# Square-root widening of columns by evolutionary selection

Dear colleague,

In a two-dimensional film whose columns start at mean spacing $d_0$ with random tilts, the mean width $w$ of the survivors grows with film height $h$ as $\sqrt{d_0h}$, and their tilt spread falls as $\sqrt{d_0/h}$. Here is the derivation, with the prefactors, for a model of the kind of film you grow when you deposit zinc oxide columns by metal-organic CVD.

## Premises and conventions

The substrate is the line of positions $x$, and $h$ is the height above it. A column's tilt is measured by the slope $u=\tan\theta$ of its fast axis, where $\theta$ is the signed angle from the substrate normal. I assume the following.

1. All columns nucleate on the substrate at the same time. Each tip advances along its own fast axis, at one speed common to all columns.
2. A tip that reaches a place already occupied by another column's path stops, and its column is lost. The survivors share the whole line at height $h$, so their mean width is $w=1/N$, where $N(h)$ is the number of survivors per length.
3. The nuclei are placed independently at random with mean spacing $d_0$. Their slopes are independent and uniformly distributed over $-U<u<U$.
4. At each height, the positions and slopes of different survivors are treated as uncorrelated. This is the closure of the model.

Let $n(u,h)\,du$ be the number of survivors per length with slopes between $u$ and $u+du$. Premise 3 gives

$$n(u,0)=g,\qquad g=\frac{1}{2Ud_0}.$$

## Which column is lost

A tip that starts at $x_i$ with slope $u_i$ is at $x_i+u_ih$ when it reaches height $h$. Its path length is then $h\sqrt{1+u_i^2}$. When two paths cross, the tip with the smaller $|u|$ has the shorter path to the crossing point and arrives first. The more tilted column is therefore lost. Equal values of $|u|$ have probability zero.

## The loss rate

Follow a column with $u>0$. Relative to it, a column of slope $u'$ moves sideways by $|u-u'|\,dh$ while the height increases by $dh$. By premise 4, the probability of crossing a column with slope in $du'$ is $n(u',h)\,|u-u'|\,du'\,dh$. The crossing is fatal to our column when $|u'|<u$, and then $u-u'>0$. The loss rate per height is

$$\int_{-u}^{u}(u-u')\,n(u',h)\,du'=u\,M(u,h),\qquad M(u,h)=\int_{-u}^{u}n(u',h)\,du'.$$

The term with $u'$ integrates to zero because $n$ is even in $u'$: it starts even, and the mirror-symmetric rule keeps it so. Each column is thus lost at a rate equal to its tilt times the density of less tilted columns. For $u>0$,

$$\frac{\partial n}{\partial h}=-u\,n\,M,\qquad \frac{\partial M}{\partial u}=2n .$$

Negative slopes follow by symmetry.

## Solving for the survivors

Try a solution that depends on one combined variable:

$$n=g\,\psi(s),\qquad M=\sqrt{\frac{g}{h}}\;\varphi(s),\qquad s=u\sqrt{gh}.$$

The definition of $M$ gives $\varphi(s)=2\int_0^s\psi\,ds'$, hence $\varphi'=2\psi$ and $\varphi(0)=0$. The initial condition is $\psi(0)=1$, since $s=0$ for every $u$ at $h=0$.

On the left of the rate equation, $\partial n/\partial h=g\psi's/(2h)$. On the right, $u\sqrt{g/h}=s/h$, so the loss is $-g\psi\varphi s/h$. Equating the two gives

$$\psi'=-2\varphi\psi=-\varphi\varphi'.$$

Integration from $s=0$ yields $\psi=1-\varphi^2/2$. Substitution into $\varphi'=2\psi$ then gives

$$\varphi'=2-\varphi^2,\qquad \varphi=\sqrt2\,\tanh(\sqrt2\,s),\qquad \psi=\operatorname{sech}^2(\sqrt2\,s).$$

Therefore

$$n(u,h)=g\,\operatorname{sech}^2\!\left(u\sqrt{2gh}\right),\qquad |u|<U.$$

The cutoff at $U$ does not disturb this solution, because the loss at slope $u$ involves smaller tilts alone. The solution is also unique: on bounded functions of $u$ in $|u|\le U$, the right-hand side of the rate equation is locally Lipschitz in $n$, so the Picard–Lindelöf theorem applies.

## Width of the survivors

The total density is $N(h)=M(U,h)$. With $2g=1/(Ud_0)$,

$$N(h)=\frac{1}{\sqrt{Ud_0h}}\tanh\sqrt{\frac{Uh}{d_0}},\qquad
w(h)=\sqrt{Ud_0h}\;\coth\sqrt{\frac{Uh}{d_0}} .$$

Two limits follow. For $Uh/d_0\to0$, the expansion $y\coth y=1+y^2/3+\dots$ with $y^2=Uh/d_0$ gives $w=d_0+Uh/3+\dots$, so the film starts from the nucleation spacing and first coarsens linearly. For $Uh/d_0\to\infty$, the hyperbolic cotangent tends to 1 and

$$\boxed{\,w\simeq\sqrt{U\,d_0\,h}\,}$$

The total loss also provides a check on the counting. Each crossing of two surviving paths removes one column, so

$$-\frac{dN}{dh}=\frac12\int_{-U}^{U}\!\int_{-U}^{U}|u-u'|\,n(u,h)\,n(u',h)\,du\,du'.$$

The factor $1/2$ prevents each pair from being counted twice. The solution above satisfies this balance.

## Tilt spread of the survivors

Let $\sigma$ be the root-mean-square slope of the survivors, and write $b=\sqrt{2gh}=\sqrt{h/(Ud_0)}$. Since $n$ is even,

$$\sigma^2=\frac{\int_0^U u^2\operatorname{sech}^2(bu)\,du}{\int_0^U\operatorname{sech}^2(bu)\,du}.$$

For $bU=\sqrt{Uh/d_0}\to\infty$, set $y=bu$ and extend both integrals to infinity. The denominator becomes $1/b$. In the numerator, integrate by parts with $\tanh y-1$ as the antiderivative of $\operatorname{sech}^2y$. The boundary terms vanish, and

$$\int_0^\infty y^2\operatorname{sech}^2y\,dy=\int_0^\infty 2y\,(1-\tanh y)\,dy=\int_0^\infty\frac{4y\,dy}{e^{2y}+1}=\int_0^\infty\frac{q\,dq}{e^{q}+1}=\frac{\pi^2}{12},$$

where $q=2y$. Hence $\sigma^2\simeq\pi^2/(12b^2)$, or

$$\boxed{\,\sigma\simeq\frac{\pi}{2\sqrt3}\sqrt{\frac{U\,d_0}{h}}\,}$$

Dividing the two boxed results eliminates both $U$ and $d_0$:

$$\frac{w}{\sigma h}\simeq\frac{2\sqrt3}{\pi}=1.10.$$

Within the model, then, a measured height, width and tilt spread test the selection law without knowledge of the nucleation spacing.

## What the closure does and does not decide

Premises 1 to 3 already restrict the answer. Stretch positions by $\lambda$, slopes by $1/\lambda$ and heights by $\lambda^2$. Every tip position $x+uh$ is then stretched by $\lambda$, crossings remain crossings, and the order of the values of $|u|$ is unchanged. The density $g$ of nuclei per length and per slope is also unchanged, while the slope limit becomes $U/\lambda$. The survivor density therefore obeys

$$N(h;g,U)=\lambda\,N(\lambda^2h;\,g,\,U/\lambda).$$

Choose $\lambda=1/\sqrt{gh}$. The height on the right becomes $1/g$, and since $g$ is an inverse length,

$$N=\sqrt{\frac{g}{h}}\;F\!\left(U\sqrt{gh}\right)$$

with a dimensionless function $F$. If $F$ tends to a finite, positive limit, the square-root law follows without premise 4. The closure supplies $F(s)=\sqrt2\tanh(\sqrt2\,s)$, whose limit is $\sqrt2$, and so fixes the prefactor.

## A film in your setting

Take a model column film for zinc oxide grown by metal-organic CVD, with height $h=2000$ nm. I assume a nucleation spacing $d_0=50$ nm and a slope limit $U=1$, which corresponds to initial tilts up to 45° on either side of the normal. The results below are the model's.

The selection parameter is $Uh/d_0=40$. The full width formula gives

$$w=316\ \text{nm},$$

and the limiting form $\sqrt{Ud_0h}$ gives 316 nm. The surviving fraction of the original columns is $d_0/w$, or 15.8 %.

The plot below shows the mean width against film height, from the full formula and from its limiting form, with $d_0=50$ nm and $U=1$ held fixed. The full width starts at the nucleation spacing and merges with the square-root line once $h$ is several times $d_0/U$.

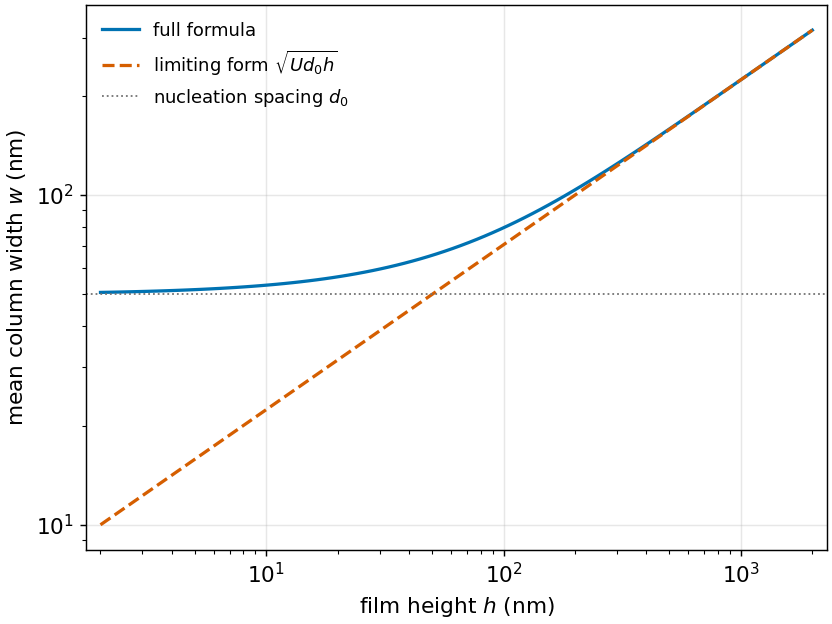

The full integral for the tilt spread gives $\sigma=0.143$, and the limiting formula gives 0.143. An axis with this root-mean-square slope leans by 8.16° from the normal. In the square-root regime, a film of four times this height has columns twice as wide and half the spread in slope.